# Fluctuation–dissipation relations and the midpoint estimate of $A(0)$

## 1. Premises and conventions

- Units: $\hbar=1$, so $\omega$ is an energy. $\beta=1/k_BT$ with $T>0$.
- $K=H-\mu N$ is time independent. $H$ conserves $N$ and may contain any interaction. Energies are measured from $\mu$, so $\omega=0$ is the Fermi level.
- Equilibrium: $K|m\rangle=E_m|m\rangle$, $p_m=e^{-\beta E_m}/\mathcal Z$ with $\mathcal Z=\sum_m e^{-\beta E_m}$, and $\langle X\rangle=\sum_m p_m\langle m|X|m\rangle$.
- $c$ annihilates a fermion in one spin orbital: $\{c,c^\dagger\}=1$.
- Sums run over a finite Fock space. A continuous spectrum is understood as the large-system limit of the resulting formulas.
- Fourier transform: $G(\omega)=\int dt\,e^{i\omega t}G(t)$. Integrals without limits cover the real line.

With $c(t)=e^{iKt}c\,e^{-iKt}$ and the step function $\Theta$, define

$$G^>(t)=-i\langle c(t)c^\dagger\rangle,\qquad G^<(t)=i\langle c^\dagger c(t)\rangle,$$

$$G^R(t)=\Theta(t)\,[G^>(t)-G^<(t)].$$

The spectral function is

$$A(\omega)=\frac{i}{2\pi}\,[G^>(\omega)-G^<(\omega)].\tag{1}$$

## 2. Lehmann representation

Write $c_{mn}=\langle m|c|n\rangle$ and $\omega_{nm}=E_n-E_m$. Then $\langle m|c(t)|n\rangle=c_{mn}e^{-i\omega_{nm}t}$.

Insert a complete set of states between the two operators. In $G^>$ the thermal state is $m$ and a particle is added. In $G^<$ the thermal state is $n$ and a particle is removed. With $\int dt\,e^{i(\omega-\omega_{nm})t}=2\pi\delta(\omega-\omega_{nm})$,

$$G^>(\omega)=-2\pi i\sum_{mn}p_m|c_{mn}|^2\,\delta(\omega-\omega_{nm}),\tag{2}$$

$$G^<(\omega)=2\pi i\sum_{mn}p_n|c_{mn}|^2\,\delta(\omega-\omega_{nm}).\tag{3}$$

Substitute into (1):

$$A(\omega)=\sum_{mn}(p_m+p_n)|c_{mn}|^2\,\delta(\omega-\omega_{nm}).\tag{4}$$

Three properties follow.

- $A\ge0$, since each term is non-negative.
- $\int d\omega\,A=\langle cc^\dagger\rangle+\langle c^\dagger c\rangle=1$.
- $A$ can depend on $T$ through the $p_m$. Below, $A$ is the spectral function at the temperature of the ensemble.

Inverting the transform in (1) gives $G^R(t)=-i\Theta(t)\int d\omega'\,A(\omega')e^{-i\omega't}$. Transform with a convergence factor $e^{-0^+t}$ and use $\mathrm{Im}\,(y+i0^+)^{-1}=-\pi\delta(y)$:

$$G^R(\omega)=\int d\omega'\,\frac{A(\omega')}{\omega-\omega'+i0^+},\qquad A=-\frac1\pi\,\mathrm{Im}\,G^R.\tag{5}$$

## 3. Fluctuation–dissipation relations

The Boltzmann weights obey $p_n=p_m e^{-\beta\omega_{nm}}$. Under the delta function $\omega_{nm}=\omega$, so the exponential comes out of the sum in (3). Comparison with (2) gives detailed balance:

$$G^<(\omega)=-e^{-\beta\omega}\,G^>(\omega).$$

Insert this into (1): $(1+e^{-\beta\omega})G^>=-2\pi iA$. Introduce the Fermi function

$$f(\omega)=\frac1{e^{\beta\omega}+1},\qquad 1-f=\frac1{1+e^{-\beta\omega}},\qquad f=e^{-\beta\omega}(1-f).$$

Solve for $G^>$, then for $G^<$:

$$\boxed{G^<(\omega)=2\pi i\,f(\omega)A(\omega),\qquad G^>(\omega)=-2\pi i\,[1-f(\omega)]A(\omega)}\tag{6}$$

The derivation made no use of the form of $H$. Hence $fA$ is the removal spectrum and $(1-f)A$ the addition spectrum at any interaction strength. Setting $t=0$ in $G^<$ gives the occupation, $\langle c^\dagger c\rangle=\int d\omega\,fA$.

Add the two relations, and use $1-2f=\tanh(\beta\omega/2)$ and (5):

$$G^K(\omega)\equiv G^>+G^<=2i\tanh(\beta\omega/2)\,\mathrm{Im}\,G^R(\omega).$$

The fluctuation function $G^K$ is thus fixed by the dissipative part of the response $G^R$ and by $T$.

## 4. Imaginary time

With $c(\tau)=e^{K\tau}c\,e^{-K\tau}$, the Matsubara function is defined by

$$G(\tau)=\begin{cases}-\langle c(\tau)c^\dagger\rangle,&0<\tau<\beta,\\ +\langle c^\dagger c(\tau)\rangle,&-\beta<\tau<0.\end{cases}$$

For $0<\tau<\beta$, insert a complete set as before:

$$G(\tau)=-\sum_{mn}p_m|c_{mn}|^2e^{-\omega_{nm}\tau}.$$

The weights are those of (2), which by (6) have the density $(1-f)A$. Therefore

$$\boxed{G(\tau)=-\int d\omega\,A(\omega)\,\frac{e^{-\omega\tau}}{1+e^{-\beta\omega}},\qquad 0<\tau<\beta}\tag{7}$$

For negative arguments the weights are those of (3), with density $fA$. Since $fe^{\beta\omega}=1-f$,

$$G(\tau-\beta)=\int d\omega\,fA\,e^{\beta\omega}e^{-\omega\tau}=-G(\tau).$$

So $G$ is antiperiodic, and its Fourier frequencies are $\omega_\ell=(2\ell+1)\pi/\beta$ with integer $\ell$. Because $e^{i\omega_\ell\beta}=-1$,

$$\int_0^\beta d\tau\,e^{(i\omega_\ell-\omega)\tau}=-\frac{1+e^{-\beta\omega}}{i\omega_\ell-\omega}.$$

The numerator cancels the denominator in (7):

$$G(i\omega_\ell)\equiv\int_0^\beta d\tau\,e^{i\omega_\ell\tau}G(\tau)=\int d\omega\,\frac{A(\omega)}{i\omega_\ell-\omega}.$$

Comparison with (5) shows that one function $A$ determines both the real-time and the imaginary-time propagators.

## 5. The midpoint estimate

**Window.** Multiply numerator and denominator of the kernel in (7) by $e^{\beta\omega/2}$:

$$\frac{e^{-\omega\tau}}{1+e^{-\beta\omega}}=\frac{e^{-\omega(\tau-\beta/2)}}{2\cosh(\beta\omega/2)}.$$

At $\tau=\beta/2$ the kernel is even in $\omega$. Define

$$\boxed{A_{\rm mid}\equiv-\frac{\beta}{\pi}\,G(\beta/2)=\int d\omega\,w(\omega)A(\omega),\qquad w(\omega)=\frac{\beta}{2\pi\cosh(\beta\omega/2)}}\tag{8}$$

**Normalisation and moments.** Substitute $v=e^{-\beta\omega}$ and use Euler's integral $\int_0^\infty dv\,v^{a-1}/(1+v)=\pi/\sin\pi a$, valid for $0<\mathrm{Re}\,a<1$:

$$\int d\omega\,\frac{e^{-\omega\tau}}{1+e^{-\beta\omega}}=\frac1\beta\int_0^\infty dv\,\frac{v^{\tau/\beta-1}}{1+v}=\frac{\pi}{\beta\sin(\pi\tau/\beta)}.$$

Put $\tau=\beta/2+s$ and multiply by $\beta/\pi$:

$$\int d\omega\,w(\omega)\,e^{-\omega s}=\frac1{\cos(\pi k_BTs)},\qquad|\mathrm{Re}\,s|<\beta/2.\tag{9}$$

Write $1/\cos y=\sum_j e_j\,y^{2j}/(2j)!$, where $e_0=1$, $e_1=1$, $e_2=5$, $e_3=61$. Compare powers of $s$ in (9). The odd moments vanish, and

$$\int d\omega\,w(\omega)\,\omega^{2j}=e_j\,(\pi k_BT)^{2j}.\tag{10}$$

Consequences:

- $w>0$ and $\int d\omega\,w=1$. So $A_{\rm mid}$ is a weighted average of $A$ and cannot exceed its supremum.
- The part of $A$ that is odd in $\omega$ drops out.
- The root-mean-square width of the window is $\pi k_BT$.
- Half maximum lies at $\cosh(\beta\omega/2)=2$. The full width there is $4\,\mathrm{arcosh}(2)\,k_BT$, or 5.27 $k_BT$.

**Expansion.** Add one premise: $A$ is four times continuously differentiable, with $|A''''|\le M_4$ on the real line. Taylor's theorem gives

$$A(\omega)=A(0)+\omega A'(0)+\frac{\omega^2}{2}A''(0)+\frac{\omega^3}{6}A'''(0)+r(\omega),\qquad|r|\le\frac{M_4\,\omega^4}{24}.$$

Average with $w$ and use (10) for $j=0,1,2$:

$$\boxed{A_{\rm mid}=A(0)+\frac{\pi^2}{2}(k_BT)^2A''(0)+\Delta,\qquad|\Delta|\le\frac{5\pi^4}{24}(k_BT)^4M_4}\tag{11}$$

The quadratic term lowers the estimate where $A''(0)<0$ and raises it where $A''(0)>0$. Equations (6)–(8) rest on the premises of Section 1; (11) needs the smoothness premise as well.

## 6. Lorentzian resonance at the Fermi level

Take a contribution to $A$ of weight $z$ and half width $\Gamma$:

$$A_L(\omega)=\frac{A_L(0)}{1+\omega^2/\Gamma^2},\qquad A_L(0)=\frac{z}{\pi\Gamma}.$$

Define the ratio of window average to peak height, and a reduced temperature:

$$Q=\frac{1}{A_L(0)}\int d\omega\,w\,A_L,\qquad x=\frac{\pi k_BT}{\Gamma}.$$

**Closed form.** Use

$$\frac1{1+\omega^2/\Gamma^2}=\int_0^\infty du\,e^{-u}\cos(u\omega/\Gamma).$$

The double integral converges absolutely, so the $\omega$ integral may be done first. It is (9) at $s=iu/\Gamma$:

$$Q(x)=\int_0^\infty du\,\frac{e^{-u}}{\cosh(xu)}.\tag{12}$$

The integrand decreases with $x$, so $Q$ falls monotonically from $Q(0)=1$.

Expand $1/\cosh y=2\sum_{n\ge0}(-1)^ne^{-(2n+1)y}$ for $y>0$. The partial sums lie between 0 and 2, so dominated convergence allows termwise integration:

$$Q(x)=2\sum_{n\ge0}\frac{(-1)^n}{1+(2n+1)x}.$$

Pair the terms $n=2m$ and $n=2m+1$. The digamma function obeys $\psi(b)-\psi(a)=\sum_{m\ge0}[(m+a)^{-1}-(m+b)^{-1}]$, which gives

$$Q(x)=\frac1{2x}\left[\psi\!\left(\frac34+\frac1{4x}\right)-\psi\!\left(\frac14+\frac1{4x}\right)\right].\tag{13}$$

**Narrow window.** Put $q=\omega^2/\Gamma^2$. Then $1/(1+q)=1-q+q^2/(1+q)$, and the last term lies between 0 and $q^2$. Average with (10):

$$1-x^2<Q(x)<1-x^2+5x^4.\tag{14}$$

The lower bound is the two-term form of (11), since $A_L''(0)=-2A_L(0)/\Gamma^2$. The expansion parameter is therefore $\pi k_BT/\Gamma$.

Continuing the geometric expansion gives $\sum_j(-1)^je_jx^{2j}$, with each remainder bounded by the first omitted term. The series of $1/\cos y$ has a finite radius of convergence, and the coefficients here are larger by $(2j)!$. The series for $Q$ is thus asymptotic, with zero radius of convergence.

**Wide window.** Substitute $y=xu$ in (12). As $x\to\infty$,

$$xQ\to\int_0^\infty\frac{dy}{\cosh y}=\frac\pi2,\qquad A_L(0)\,Q\simeq\frac{z}{2\pi k_BT}=z\,w(0).$$

In this limit the midpoint value gives the weight of the resonance and is independent of its width.

## 7. Illustration: a model Kondo resonance

Consider a model of a magnetic adatom on a metal contact, of the kind Co on Au(111), at $T=$ 70 K. Per spin, take $A=A_L+B$ with assumed parameters:

- half width $\Gamma=$ 6 meV;
- resonance weight $z=$ 0.05;
- a background $B\ge0$ of weight $1-z$ that vanishes for $|\omega|<D$, with $D=$ 200 meV.

The results below belong to this model.

**Peak height.** Since $B(0)=0$, $A(0)=z/\pi\Gamma=$ 2.65 eV⁻¹.

**Window.** Here $k_BT=$ 6.03 meV and $x=$ 3.16. The full width of the window, 31.8 meV, exceeds that of the resonance, 12 meV.

**Midpoint value.** Equation (13) gives $Q=$ 0.360. The resonance contributes 0.955 eV⁻¹ to $A_{\rm mid}$, and so −0.0181 to $G(\beta/2)$. Because $w$ decreases with $|\omega|$, the background adds at most $(1-z)\,w(D)=$ 3.2 × 10⁻⁶ eV⁻¹ to $A_{\rm mid}$. The midpoint estimate is thus 64% below $A(0)$. The two-term form $1-x^2$ is negative at this temperature, although $Q$ is positive.

**Cooling.** Assume further that $\Gamma$ and $z$ do not change with $T$.

| $T$ (K) | $x$ | $Q$ from (13) | $1-x^2$ |
|---|---|---|---|
| 70 | 3.16 | 0.3601 | -8.9756 |
| 20 | 0.902 | 0.7216 | 0.1857 |
| 7 | 0.316 | 0.9269 | 0.9002 |
| 2 | 0.0902 | 0.9922 | 0.9919 |

Require a relative error $1-Q\le\eta$ with $\eta=$ 0.05. By (14), $x\le\sqrt\eta$ is sufficient, that is, $T\le$ 4.96 K. Solving $Q(x)=1-\eta$ with (13) gives the threshold $x=$ 0.250. Since $Q$ is monotonic, the midpoint estimate reproduces the height of the model resonance to this tolerance for $T\le$ 5.53 K.

The relative error $1-Q$ is plotted against $T$ at fixed $\Gamma=$ 6 meV, together with its upper bound $x^2$ from (14). At low temperature the two curves merge and the error grows as $T^2$, reaching $\eta$ at 5.53 K. Once $\pi k_BT$ is comparable to $\Gamma$ they separate: the exact error bends over and stays below 1, while $x^2$ keeps growing.

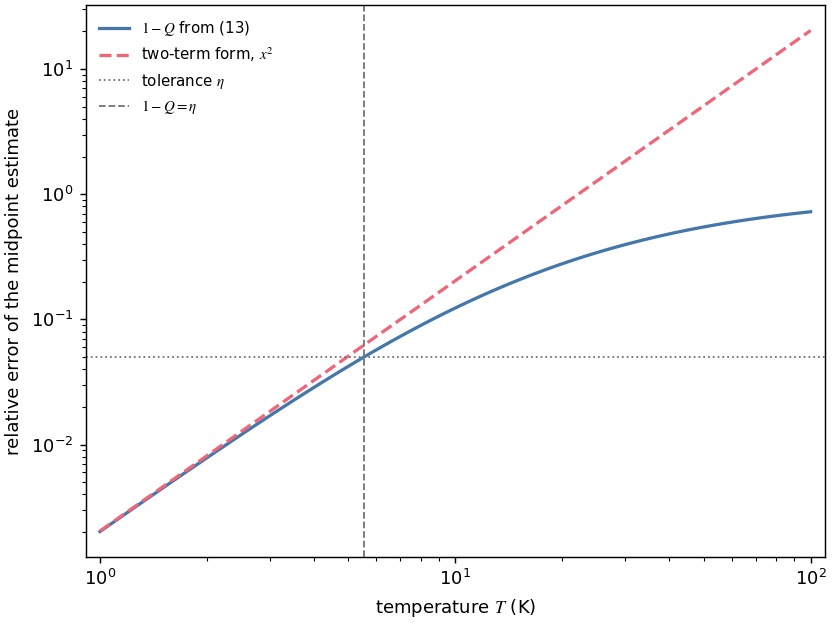

